Dear colleague,

In your stirred tank the loss by settling sorts the grains by size. If deposited grains stay on the floor, the suspended number of grains of diameter $d$ falls as $\exp(-vt/H)$, where $H$ is the liquid depth and the settling speed $v$ grows as $d^2$. Below I derive this law, find the first correction for imperfect mixing, and apply the law to the coarse tail of a size distribution.

\textbf{Premises.} The height $z$ is measured upward from the floor, and all fluxes are counted positive upward.
\begin{enumerate}
\item The tank has a flat horizontal floor of area $A$ and vertical walls. It has neither feed nor drain during the time considered, so $H$ is constant.
\item The grains are rigid spheres of density $\rho_p$ in a liquid of lower density $\rho_f$. They do not aggregate, break or dissolve, and the slurry is so dilute that each grain settles as if it were alone.
\item The liquid is Newtonian with viscosity $\eta$ and does not slip on the grain surface. The Reynolds number $\mathrm{Re}=\rho_f v d/\eta$ is far below one, so that Stokes' drag law applies. Grain inertia is neglected, as is the acceleration of the liquid beside the gravitational acceleration $g$.
\item No grain crosses the free surface, and none sticks to the walls. At the floor the stirring contributes no net flux: grains arrive there by settling, and those that arrive are not resuspended.
\item The tank is well mixed: at each instant the concentration of every size is the same at all heights. I relax this premise further on.
\end{enumerate}

\textbf{The settling speed.} The weight of a grain less its Archimedes buoyancy is the density difference times $g$ times the volume $\pi d^3/6$. Stokes' law gives the drag on a sphere moving at speed $v$ relative to the liquid as $3\pi\eta d v$. With inertia neglected, the two forces balance:
\begin{equation}
\frac{\pi}{6}(\rho_p-\rho_f)g d^3 = 3\pi\eta d\,v .
\end{equation}
Division by $3\pi\eta d$ gives
\begin{equation}
v(d)=\frac{(\rho_p-\rho_f)g d^2}{18\eta}. \label{eq:v}
\end{equation}
The drag depends on the velocity relative to the liquid. A grain in the stirred tank therefore moves with the local liquid velocity plus a downward velocity $v$. Stirring carries the grain about, but it leaves this relative velocity unchanged.

\textbf{The number balance.} Take the grains of one diameter, and let $c(z,t)$ be their number per volume, averaged over the horizontal cross-section. Their upward flux has a settling part and a part $J_m$ due to stirring:
\begin{equation}
J(z,t)=-v\,c(z,t)+J_m(z,t).
\end{equation}
Since grains are neither made nor destroyed in the liquid,
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial z}. \label{eq:cont}
\end{equation}
The suspended number is $N(t)=A\int_0^H c\,dz$. Integrating Eq.~\eqref{eq:cont} over the depth gives
\begin{equation}
\frac{dN}{dt}=A\,[J(0,t)-J(H,t)].
\end{equation}
By premise 4, $J(H,t)=0$ and $J_m(0,t)=0$. The flux at the floor is then $J(0,t)=-v\,c(0,t)$, and
\begin{equation}
\frac{dN}{dt}=-A\,v\,c(0,t). \label{eq:floor}
\end{equation}
No assumption about the form of $J_m$ inside the liquid has entered here. The stirring affects the loss through one quantity, the concentration at the floor.

In a well-mixed tank this concentration equals the mean, $c(0,t)=N(t)/(AH)$. The area cancels:
\begin{equation}
\frac{dN}{dt}=-\frac{v}{H}\,N .
\end{equation}
You can read this directly. In a short time $dt$ the grains within a height $v\,dt$ of the floor are lost, and they are a fraction $v\,dt/H$ of all that are suspended. Stirring then makes the concentration uniform again, so the same fraction is lost in the next interval. Separating the variables and integrating from $0$ to $t$ gives $\ln[N(t)/N(0)]=-vt/H$. With Eq.~\eqref{eq:v}, the surviving fraction is
\begin{equation}
S(d,t)=e^{-v(d)t/H}
=\exp\!\left[-\frac{(\rho_p-\rho_f)g d^2 t}{18\eta H}\right]. \label{eq:S}
\end{equation}

Two consequences can be checked with size-resolved counts. A plot of $\ln S$ against time is a straight line of slope $-v/H$. For two diameters the slopes stand in the ratio of the squared diameters, so that
\begin{equation}
S(d_2,t)=S(d_1,t)^{(d_2/d_1)^2}.
\end{equation}
If your counts violate either relation by more than their uncertainty, at least one premise fails in your tank.

\textbf{Comparison with a tank at rest.} Suppose that the same uniform suspension is left unstirred, with $J_m=0$ throughout. All grains of diameter $d$ then fall at speed $v$, and those that started below the height $vt$ have reached the floor. The surviving fraction is $1-vt/H$ until $t=H/v$, and zero afterwards. Because $e^{-x}>1-x$ for $x>0$, the stirred tank keeps more grains in suspension at every $t>0$. The reason lies in Eq.~\eqref{eq:floor}: stirring dilutes the layer at the floor with liquid from above that has already lost grains.

\textbf{Imperfect mixing.} To see what premise 5 requires, let the stirring act as a vertical diffusion with constant coefficient $K$, so that $J_m=-K\,\partial c/\partial z$. I look for a mode $c=e^{-\lambda t}f(s)$ with $s=z/H$, and define
\begin{equation}
P=\frac{vH}{K},\qquad \Lambda=\frac{\lambda H}{v}.
\end{equation}
Inserting the mode in Eq.~\eqref{eq:cont} and multiplying by $H^2/K$ gives
\begin{equation}
f''+P f'+P\Lambda f=0,\qquad f'(0)=0,\qquad f'(1)+P f(1)=0. \label{eq:mode}
\end{equation}
The boundary conditions express $J_m=0$ at the floor and $J=0$ at the surface. For the same mode, Eq.~\eqref{eq:floor} becomes
\begin{equation}
\Lambda\int_0^1 f\,ds=f(0). \label{eq:lam}
\end{equation}

For strong mixing $P$ is small. I normalise by $f(0)=1$ and write $f=1+P f_1+O(P^2)$. At leading order Eq.~\eqref{eq:lam} gives $\Lambda=1$, which is the well-mixed law. The terms of first order in Eq.~\eqref{eq:mode} are then $f_1''=-1$ with $f_1'(0)=0$ and $f_1(0)=0$. The solution is $f_1=-s^2/2$. It also meets the surface condition, which at this order reads $f_1'(1)+1=0$. The mean of $f$ over the depth is $1-P/6+O(P^2)$, and Eq.~\eqref{eq:lam} yields
\begin{equation}
\lambda=\frac{v}{H}\left[1+\frac{vH}{6K}+O(P^2)\right]. \label{eq:corr}
\end{equation}
The sign is positive because the concentration is now highest at the floor. As $P\to0$ the other modes become $\cos(j\pi s)$ with $j=1,2,\dots$ and decay rates $j^2\pi^2K/H^2$. In units of $v/H$ these rates are $j^2\pi^2/P$ and grow without bound, so for small $P$ the mode followed here is the slowest. The well-mixed law is thus the limit $vH/K\to0$, and coarse grains approach it last, since $P$ grows as $d^2$.

\textbf{The coarse tail.} In a dilute slurry each size decays independently, so a size distribution is multiplied by $S(d,t)$. To obtain closed results I assume an initial number distribution of Rayleigh form,
\begin{equation}
p_0(d)=\frac{d}{m^2}\,e^{-d^2/(2m^2)} ,
\end{equation}
which integrates to one. Its derivative is proportional to $1-d^2/m^2$, so $m$ is the most frequent diameter. Define the settling exponent of that diameter,
\begin{equation}
\theta=\frac{v(m)\,t}{H},\qquad\text{so that}\qquad \frac{v(d)\,t}{H}=\theta\,\frac{d^2}{m^2}.
\end{equation}
Let $N_0$ be the initial number of grains of all sizes. The number still suspended with diameters above a cut $d_c$ is
\begin{equation}
N_>(t)=N_0\int_{d_c}^{\infty}\frac{d}{m^2}\,
e^{-(1+2\theta)d^2/(2m^2)}\,\mathrm{d}d .
\end{equation}
The substitution $u=d^2/(2m^2)$ turns $d\,\mathrm{d}d/m^2$ into $\mathrm{d}u$, and the integral is elementary:
\begin{equation}
N_>(t)=\frac{N_0}{1+2\theta}\,
\exp\!\left[-\frac{(1+2\theta)d_c^2}{2m^2}\right].
\end{equation}
Dividing by the value at $t=0$, where $\theta=0$, gives the surviving fraction of the tail:
\begin{equation}
\frac{N_>(t)}{N_>(0)}=\frac{e^{-\theta d_c^2/m^2}}{1+2\theta}. \label{eq:tail}
\end{equation}
The exponential is the survival of grains exactly at the cut. The denominator accounts for the larger grains in the tail, which are lost faster.

Setting $d_c=0$ gives the surviving fraction of all grains, $1/(1+2\theta)$. The tail's share of the suspended grains is therefore $\exp[-(1+2\theta)d_c^2/(2m^2)]$. The suspended distribution keeps its Rayleigh form, and its most frequent diameter shrinks to
\begin{equation}
m_t=\frac{m}{\sqrt{1+2\theta}}.
\end{equation}
The suspended solid mass follows from weighting with $d^3$, which is proportional to $u^{3/2}$. Since $\int_0^\infty u^{3/2}e^{-(1+2\theta)u}\,\mathrm{d}u=\Gamma(5/2)\,(1+2\theta)^{-5/2}$, the mass ratio is
\begin{equation}
\frac{M(t)}{M(0)}=(1+2\theta)^{-5/2}. \label{eq:mass}
\end{equation}
For $\theta>0$ this is smaller than the number ratio. A measurement of solids content thus shows a larger relative loss than a count of all grains.

\textbf{Your diamond reservoir.} I model the lapping slurry with diamond grains whose most frequent diameter is $m=$ 500 nm, and I call the tail everything above $d_c=$ 1500 nm. The depth is 0.3 m, the stirring lasts 86400 s, and $g$ is 9.81 m/s$^2$. The following parameters are assumed: a grain density of 3500 kg/m$^3$, a liquid density of 1000 kg/m$^3$, a viscosity of 0.001 Pa\,s and a mixing coefficient $K$ of 0.0001 m$^2$/s. The results are those of this model.

Equation~\eqref{eq:v} gives a settling speed of 341 nm/s at the most frequent diameter and 3070 nm/s at the cut. The exponent is $\theta=$ 0.0981. From Eq.~\eqref{eq:S}, 90.7 per cent of the 500 nm grains remain suspended, against 41.4 per cent of the grains at the cut.

The stirred tank keeps a larger fraction of the grains of each diameter in suspension than the same tank at rest, and the difference is slight for fine grains but plain at the cut. The plot shows both surviving fractions against the diameter after 86400 s, with the depth, densities and viscosity given above. At rest all grains larger than 1600 nm have reached the floor, whereas under stirring the surviving fraction falls off gradually beyond that diameter.

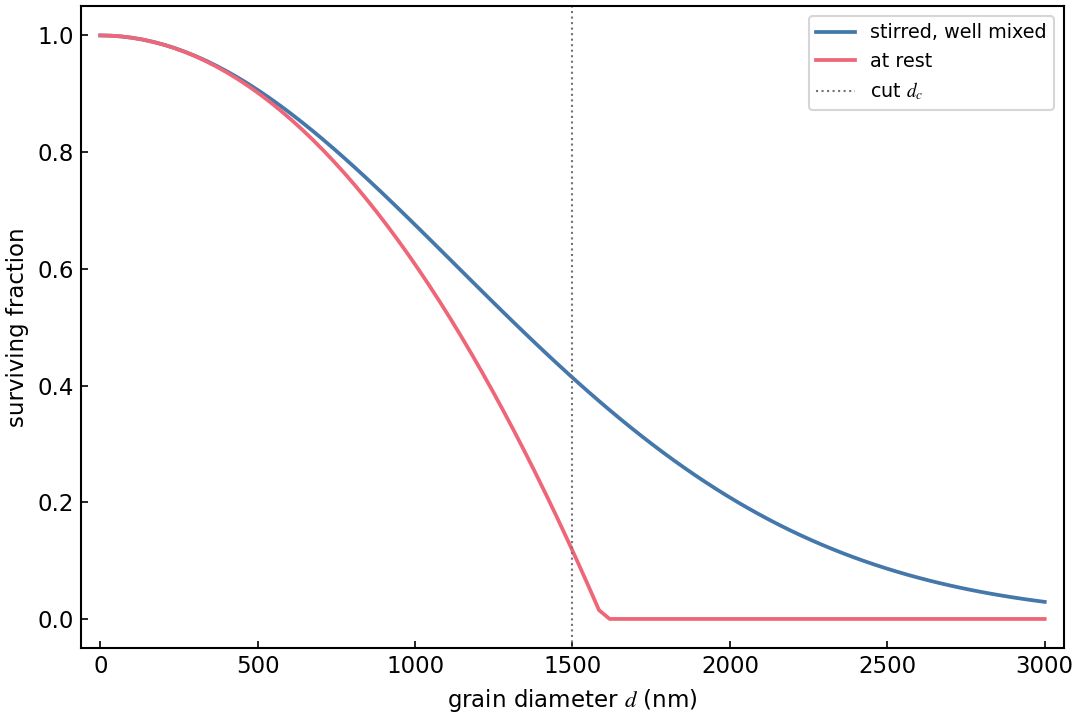

For the distribution as a whole the results are:
\begin{itemize}
\item Of all grains, 83.6 per cent remain suspended.
\item Of the coarse tail, 34.6 per cent remain, by Eq.~\eqref{eq:tail}.
\item The tail's share of the suspended grains falls from 1.11 to 0.459 per cent.
\item The most frequent diameter moves from 500 nm to 457 nm.
\item Of the suspended solid mass, 63.9 per cent remains, by Eq.~\eqref{eq:mass}.
\end{itemize}

Two of the premises, the low Reynolds number and the good mixing, can be checked within the model up to a diameter of 4000 nm. There the Reynolds number is 8.72 × 10⁻⁵, far below one as premise 3 demands. The mixing correction $P/6$ of Eq.~\eqref{eq:corr} raises the loss rate by 0.153 per cent at the cut and by 1.09 per cent at 4000 nm; the results above leave it out. Grains beyond 4000 nm make up a fraction 1.14 × 10⁻¹² of the initial tail. Whatever their true loss law, their surviving part lies between zero and that fraction, so they cannot change the ratio in Eq.~\eqref{eq:tail} by more than this amount. For the mass ratio the corresponding bound is their initial mass share, 1.81 × 10⁻¹².

In this model, then, a day of stirring without resuspension removes more than half of the coarse tail while most of the grains stay in suspension. The missing tail lies on the floor. A count of the suspended grains alone would record its disappearance as a finer slurry.